# Vibrational formation entropy of a split-110 self-interstitial from phonon frequencies

**Question.** I have the harmonic frequencies of a perfect silicon supercell with $N$ atoms and of the same supercell with one split-110 self-interstitial. The second cell has three more modes than the first, so the plain ratio of the two frequency products carries units. How do I obtain the vibrational formation entropy at high temperature, and which sign does a softened mode contribute?

---

**Answer.** Compare the defect cell with an equal number of average bulk modes. Then $kT/\hbar$ cancels, and the entropy is $k$ times the logarithm of a dimensionless ratio of frequency products. A softened mode contributes positively.

## Premises and notation

Let $d=+1$ for a self-interstitial and $d=-1$ for a vacancy. Here $k$ is Boltzmann's constant and $\omega$ is an angular frequency.

1. Each periodic cell sits at a stable minimum of its potential energy, which is expanded to second order in the displacements. The geometry and the force constants do not depend on temperature.
2. Each cell has three uniform translations of zero frequency, which are left out. The perfect cell keeps $3(N-1)$ modes $\omega_i$, and the defect cell keeps $M'=3(N+d-1)$ modes $\omega'_j$. All of these frequencies are positive.
3. Atoms added or removed are exchanged with perfect crystal at the same temperature.
4. $kT\gg\hbar\omega$ for every mode.
5. The mean entropy per mode of the perfect cell stays finite as $N\to\infty$, and the formation entropy has a limit.

$S_f$ denotes the vibrational part alone. The choice of site and orientation belongs to the configurational entropy.

## Step 1: entropy of one mode

In mass-weighted normal coordinates the Hamiltonian is a sum of independent oscillators with levels $\hbar\omega(n+\tfrac12)$. With $x=\hbar\omega/kT$, the geometric series gives

$$Z=\sum_{n=0}^{\infty}e^{-x(n+1/2)}=\frac{e^{-x/2}}{1-e^{-x}} .$$

Hence $F=-kT\ln Z=\tfrac12\hbar\omega+kT\ln(1-e^{-x})$. Differentiating at fixed $\omega$, with $\partial x/\partial T=-x/T$,

$$S=-\frac{\partial F}{\partial T}=k\left[\frac{x}{e^x-1}-\ln(1-e^{-x})\right].$$

## Step 2: high temperature

For small $x$ the two terms expand as

$$\frac{x}{e^x-1}=1-\frac x2+\frac{x^2}{12}+O(x^4),\qquad
\ln(1-e^{-x})=\ln x-\frac x2+\frac{x^2}{24}+O(x^4).$$

The linear terms cancel in the difference:

$$\frac Sk=1+\ln\frac{kT}{\hbar\omega}+\frac{x^2}{24}+O(x^4).$$

Premise 4 keeps the first two terms. The constant 1 must be carried along until the modes have been counted.

## Step 3: subtract the same number of bulk atoms

The defect cell holds $N+d$ atoms, so its reference is $(N+d)/N$ perfect cells:

$$S_f^{(N)}=S_{\rm def}-\frac{N+d}{N}\,S_{\rm perf},\qquad S_f=\lim_{N\to\infty}S_f^{(N)} .$$

Define the geometric mean bulk frequency $\omega_g$ and the mean bulk entropy per mode $k\bar s$ by

$$\ln\omega_g=\frac{1}{3(N-1)}\sum_i\ln\omega_i,\qquad \bar s=1+\ln\frac{kT}{\hbar\omega_g}.$$

Then $S_{\rm perf}=3(N-1)k\bar s$. For the defect cell, write $\ln(kT/\hbar\omega'_j)=\ln(kT/\hbar\omega_g)+\ln(\omega_g/\omega'_j)$ in each mode and sum:

$$S_{\rm def}=M'k\bar s+k\sum_{j=1}^{M'}\ln\frac{\omega_g}{\omega'_j}.$$

The number of reference modes follows from

$$\frac{(N+d)\,3(N-1)}{N}=3(N+d-1)-\frac{3d}{N}=M'-\frac{3d}{N}.$$

Subtracting,

$$S_f^{(N)}=k\sum_{j=1}^{M'}\ln\frac{\omega_g}{\omega'_j}+\frac{3d}{N}\,k\bar s .$$

The last term comes from the omitted translations, which upset the mode count by $3d/N$. It vanishes as $N\to\infty$ at fixed $T$, by premise 5.

## Step 4: the result

Dropping that term is the same as scaling the perfect cell by the ratio of mode numbers, $(N+d-1)/(N-1)$, instead of the ratio of atom numbers. Both scalings have the same limit. With balanced modes,

$$\boxed{S_f=k\sum_{j=1}^{M'}\ln\frac{\omega_g}{\omega'_j}
=k\ln\frac{\left(\prod_i\omega_i\right)^{(N+d-1)/(N-1)}}{\prod_j\omega'_j}}$$

where the limit $N\to\infty$ is understood, and a finite cell supplies an estimate. Numerator and denominator both contain $M'$ powers of frequency, so the ratio is dimensionless and $S_f$ does not depend on $T$.

**Sign.** Lowering one defect frequency from $\omega'$ to $(1-\delta)\omega'$, with $0<\delta<1$, changes $S_f$ by $-k\ln(1-\delta)>0$. Softening raises the entropy, and stiffening lowers it.

**Free energy.** To leading order each mode has energy $kT$. With balanced modes these energies cancel, so the vibrational formation free energy is $-TS_f$. For dilute, non-interacting defects in equilibrium, the Boltzmann factor therefore contains $e^{S_f/k}$, which is the ratio of frequency products itself.

## Numerical illustration: a model split-110 interstitial

Two atoms share one lattice site and form a dumbbell along a 110 direction. Their six degrees of freedom are three motions of the pair as a whole, two rotations of its axis (librations) and one bond stretch. The model assigns one mode to each and makes two assumptions:

- The six modes have the assumed wavenumbers in the table below.
- All other modes of the defect cell, and all modes of the perfect cell, have the averages of a Debye spectrum.

The Debye temperature is $\Theta=$ 645 K (compiled value, M. Råsander 2015). With $u=\omega/\omega_D$ and $\omega_D=k\Theta/\hbar$, the normalized Debye density is $3u^2$, so

$$\ln\frac{\omega_g}{\omega_D}=\int_0^1 3u^2\ln u\,du=\Big[u^3\ln u\Big]_0^1-\int_0^1u^2\,du=-\frac13 .$$

The mean bulk wavenumber is $\tilde\nu_g=(k\Theta/hc)\,e^{-1/3}=$ 321 cm⁻¹. Modes with the bulk average drop out of the boxed sum, which leaves six terms:

| Mode | Number | Assumed wavenumber (cm⁻¹) | $\ln(\tilde\nu_g/\tilde\nu')$ per mode |
|---|---:|---:|---:|
| First libration | 1 | 150 | 0.761 |
| Second libration | 1 | 200 | 0.474 |
| Motion of the pair | 3 | 250 | 0.251 |
| Bond stretch | 1 | 550 | −0.538 |

Five modes lie below the bulk mean and raise the entropy; the stretch lies above it and lowers the entropy. The sum, with the pair motion counted three times, is

$S_f=$ 1.45 $k$ = 0.125 meV/K.

The corresponding factor is $e^{S_f/k}=$ 4.26. At 1300 K the contribution to the formation free energy is $-TS_f=$ −0.162 eV.

**Check of the high-temperature step.** At 1300 K the largest of the six values of $x$ is 0.609. The full oscillator entropy of Step 1, averaged over the Debye spectrum for the bulk modes, gives 1.44 $k$. The difference from the limit is −0.0087 $k$, in agreement with the $x^2/24$ terms:

$$\frac{\Delta S_f}{k}\simeq\frac1{24}\left[\sum_{j=1}^{6}x_j'^2-6\cdot\frac35\left(\frac{\Theta}{T}\right)^2\right].$$

How far can the temperature fall before the high-temperature limit fails? The plot shows $S_f/k$ of the model against $T$, with the six assumed wavenumbers and $\Theta=$ 645 K held fixed. At $T=\Theta$ the full entropy is still close to the limit; on further cooling it drops well below it, and at the lowest temperatures shown the $x^2/24$ terms overstate the drop.

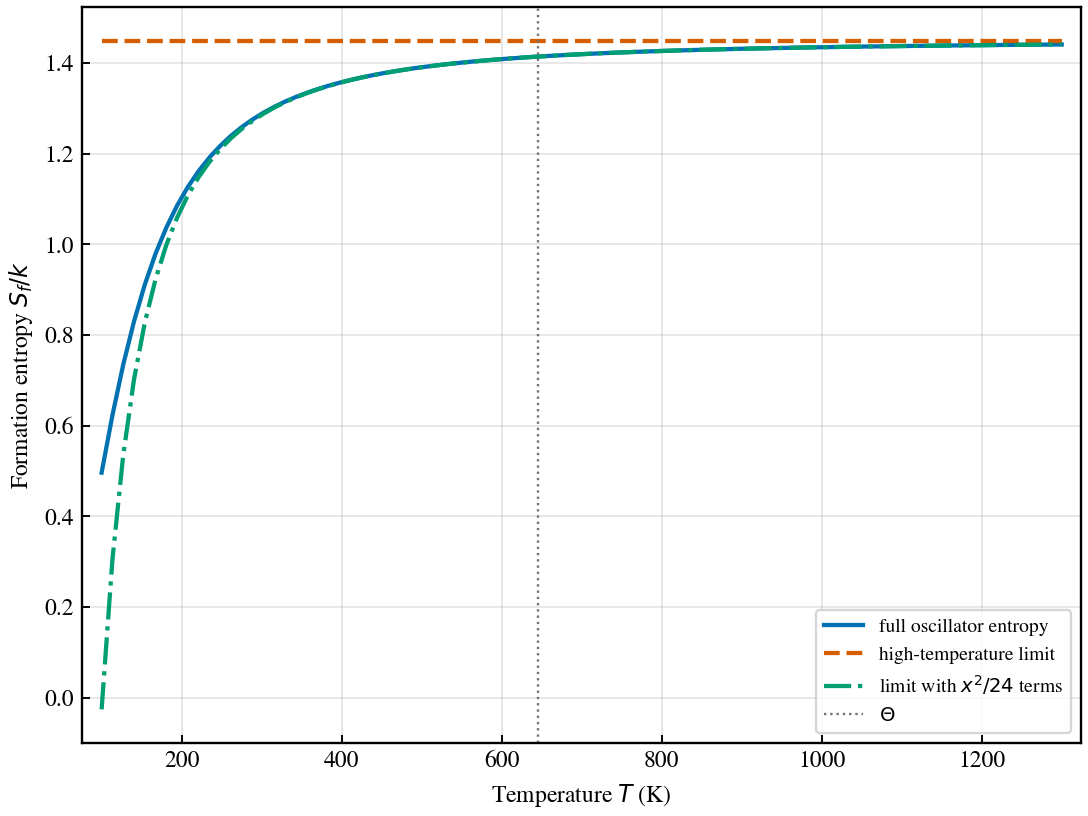

**Check of the mode count.** For $N=$ 64, the perfect cell has 189 modes and the defect cell has 192. Scaling by atom number would add $3k\bar s/N=$ 0.095 $k$ at this temperature. Scaling by mode number removes this term and gives the model's formation entropy, $S_f=$ 1.45 $k$.